# Worst-case supply noise at a package resonance

**Student:** My board-package resonance is at 5 MHz, with a peak impedance $R_p$ of 5 mΩ. The load current stays in a range of width $I$, for which I assume 10 A. The target-impedance estimate is $R_pI$, or 50 mV peak to peak. No frequency sees more than $R_p$, so why is that not a ceiling?

**Lecturer:** Because the range limits the waveform, not each of its Fourier components. A square wave of peak-to-peak size $I$ has a fundamental of peak-to-peak size

$$2\cdot\frac{2}{\pi}\int_0^{\pi}\frac I2\sin x\,dx=\frac4\pi I .$$

At resonance that component alone produces $(4/\pi)R_pI$.

**Student:** That is one component of one waveform. Another current might do worse.

**Lecturer:** Then we need the supremum over all allowed currents. Model the resonance as $R_p$, $L$ and $C$ in parallel. Let $i(t)$ be the load current and $v(t)$ the drop of the load voltage below a constant source voltage. Peak-to-peak noise means $\sup v-\inf v$ over time. Define

$$\omega_0=\frac1{\sqrt{LC}},\quad Q=R_p\sqrt{\frac CL}>\frac12,\quad \alpha=\frac{\omega_0}{2Q},\quad \omega_d=\sqrt{\omega_0^2-\alpha^2},$$

$$\varepsilon=\frac{\alpha}{\omega_d}=\frac1{\sqrt{4Q^2-1}},\quad r=e^{-\pi\varepsilon},\quad \theta=\arctan\frac1\varepsilon .$$

It follows that $1/(C\omega_0)=L\omega_0=R_p/Q$ and $\sin\theta=\omega_d/\omega_0$. Write $i=m+u$, where $m$ is the middle of the range and $|u|\le I/2$.

## First route: the impulse response

**Lecturer:** For any linear, time-invariant supply with impedance impulse response $z$,

$$v(t)=m\int_0^\infty z(\tau)\,d\tau+\int_0^\infty z(\tau)\,u(t-\tau)\,d\tau .$$

Let $A=\int_0^\infty|z|\,d\tau$ be finite. The second term lies between $-IA/2$ and $+IA/2$, and the first is constant. Hence the peak-to-peak noise is at most $IA$.

**Student:** That is an upper bound. One current cannot push the voltage to both ends at once.

**Lecturer:** It can do so at two different times. Pick a window $T$ and an instant $t_1$. For $0<\tau<T$ set

$$u(t_1-\tau)=\frac I2\,\mathrm{sgn}\,z(\tau),\qquad u(t_1+T-\tau)=-\frac I2\,\mathrm{sgn}\,z(\tau).$$

The two windows do not overlap. Whatever the current did earlier,

$$v(t_1)-v(t_1+T)\ge I\left(\int_0^T|z|\,d\tau-\int_T^\infty|z|\,d\tau\right),$$

and the right side tends to $IA$ as $T\to\infty$. So $IA$ is the supremum.

**Student:** Now get $A$ for the resonance, without dropping the damping.

**Lecturer:** The impedance is $Z(s)=s/[C(s^2+2\alpha s+\omega_0^2)]$. Dividing by $s$ and inverting the Laplace transform gives the response to a unit current step,

$$g(t)=\frac{e^{-\alpha t}\sin\omega_dt}{C\omega_d},\qquad z(t)=g'(t)=\frac{e^{-\alpha t}}C\left(\cos\omega_dt-\varepsilon\sin\omega_dt\right).$$

Since $z=g'$, the integral $A$ is the total up-and-down travel of $g$. The turning points satisfy $\tan\omega_dt=1/\varepsilon$, so $\omega_dt_k=\theta+k\pi$ with $k=0,1,2,\dots$ There

$$g(t_k)=(-r)^kg_0,\qquad g_0=\frac{e^{-\varepsilon\theta}\sin\theta}{C\omega_d}=\frac{R_p}{Q}e^{-\varepsilon\theta}.$$

The travel is $g_0$ up to the first turning point and $(1+r)r^kg_0$ from point $k$ to the next:

$$A=g_0\left[1+(1+r)\sum_{k=0}^\infty r^k\right]=\frac{2g_0}{1-r}.$$

With $\theta=\pi/2-\arctan\varepsilon$ this becomes

$$A=\frac{R_p}{Q}\,\frac{e^{\varepsilon\arctan\varepsilon}}{\sinh(\pi\varepsilon/2)} .$$

Let $Q\to\infty$ at fixed $R_p$. Then $\varepsilon\to0$ and $Q\varepsilon\to1/2$, so

$$A\to\frac{2R_p}{\pi Q\varepsilon}\to\frac4\pi R_p .$$

The worst-case noise therefore tends to $(4/\pi)R_pI$.

## Second route: a trap in the state plane

**Student:** Everything there hangs on the convolution. Convince me without it.

**Lecturer:** Follow the circuit's state instead. Let $y$ be the inductor current minus $m$, and let $h=I/2$. Then

$$C\dot v=u-\frac v{R_p}-y,\qquad L\dot y=v,\qquad |u|\le h .$$

Try the current that pushes $v$ away from zero: $u=h$ while $v>0$, and $u=-h$ while $v<0$. I look for a closed orbit that crosses $v=0$ at $y=\pm J$.

Start at $y=-J$, $v=0$ with $u=h$. The difference $x=y-h$ obeys $\ddot x+2\alpha\dot x+\omega_0^2x=0$, with $x(0)=-(J+h)$ and $\dot x(0)=0$. Hence

$$x=-(J+h)e^{-\alpha t}(\cos\omega_dt+\varepsilon\sin\omega_dt),$$

$$v=L\dot x=(J+h)\frac{L\omega_0^2}{\omega_d}e^{-\alpha t}\sin\omega_dt .$$

The voltage returns to zero at $t=\pi/\omega_d$, where $y=h+(J+h)r$. Setting this equal to $J$ gives

$$J=h\frac{1+r}{1-r},\qquad J+h=\frac{I}{1-r}.$$

The other half of the orbit follows by reversing the signs of $u$, $v$ and $y$.

**Student:** You guessed a current. Why can no cleverer one leave that orbit?

**Lecturer:** Take the upper half, $v>0$, where $y$ increases with time. Use $w=v^2/2$ as a function of $y$:

$$\frac{dw}{dy}=L\dot v=\frac LC\left(u-\frac v{R_p}-y\right).$$

On the orbit the same equation holds with $u=h$. Suppose another trajectory had a larger $w$ than the orbit at the same $y$. Its $u$ is no larger and its $v/R_p$ is larger, so its $dw/dy$ is smaller. The excess can shrink but cannot grow from zero. A trajectory that enters the upper half from $v=0$ with $|y|\le J$ thus stays under the orbit, and if it returns to $v=0$, it does so with $|y|\le J$. The lower half works the same way. The orbit encloses a trap.

**Student:** And the load has to start inside it.

**Lecturer:** A load settled at a constant current in the range has $v=0$ and $|y|\le h<J$, so it does. The largest voltage in the trap is the peak of the orbit, at $\omega_dt=\theta$:

$$\hat v=(J+h)L\omega_0e^{-\varepsilon\theta}=\frac{R_pI}{Q}\,\frac{e^{-\varepsilon\theta}}{1-r}.$$

The peak-to-peak ceiling is $2\hat v$. In the limit $Q\to\infty$, $e^{-\varepsilon\theta}\to1$ and $Q(1-r)\to\pi/2$, so

$$2\hat v\to\frac4\pi R_pI .$$

**Student:** Must the load watch the voltage to reach this?

**Lecturer:** No. On the orbit the switching instants are equally spaced by $\pi/\omega_d$, so a clocked square wave supplies the same current. Two responses to the same current differ by a free oscillation that decays as $e^{-\alpha t}$. Every start therefore approaches the orbit, and the ceiling is the supremum.

## The numbers

**Student:** Put in my resonance.

**Lecturer:** I assume $Q$ = 10 for the model. The results are:

| Quantity | Peak-to-peak noise (mV) |
|---|---|
| Target-impedance estimate, $R_pI$ | 50.00 |
| High-$Q$ limit, $(4/\pi)R_pI$ | 63.66 |
| Worst case at the assumed $Q$, $IA=2\hat v$ | 63.68 |

The worst case exceeds the estimate by 27.4 %. The current that approaches it switches between the ends of its range every 100.1 ns.

The worst case stays above the target-impedance estimate over the whole plotted range, and it falls towards the high-$Q$ limit as $Q$ grows. The curve is the peak-to-peak noise $IA$ against $Q$, with $R_p$ fixed at 5 mΩ and $I$ at 10 A.

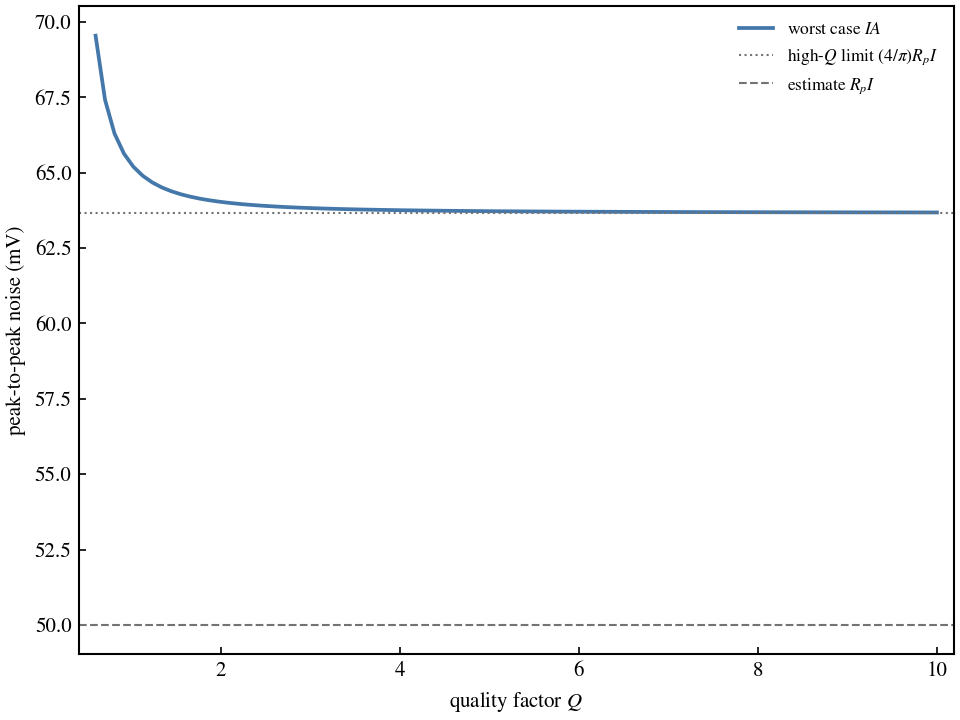

## What each route assumes

**Student:** Which premises did each argument spend?

**Lecturer:** The first route assumes:

- a linear, time-invariant supply with an absolutely integrable $z(t)$;
- a current free to take any waveform within its range, over a record as long as needed;
- the parallel resonant circuit, from the point where $A$ is evaluated. The bound $IA$ itself holds without that circuit.

The second route assumes:

- the parallel resonant circuit from the start, with constant $R_p$, $L$ and $C$ and with $Q>1/2$;
- a piecewise continuous current within its range, free to switch instantly and for as long as needed;
- an initial state inside the trap, such as a load settled at a constant current.

Both need $Q\to\infty$ at fixed $R_p$ and $I$ for the factor $4/\pi$. At finite $Q$ both give

$$IA=2\hat v=\frac{R_pI}{Q}\,\frac{e^{\varepsilon\arctan\varepsilon}}{\sinh(\pi\varepsilon/2)} .$$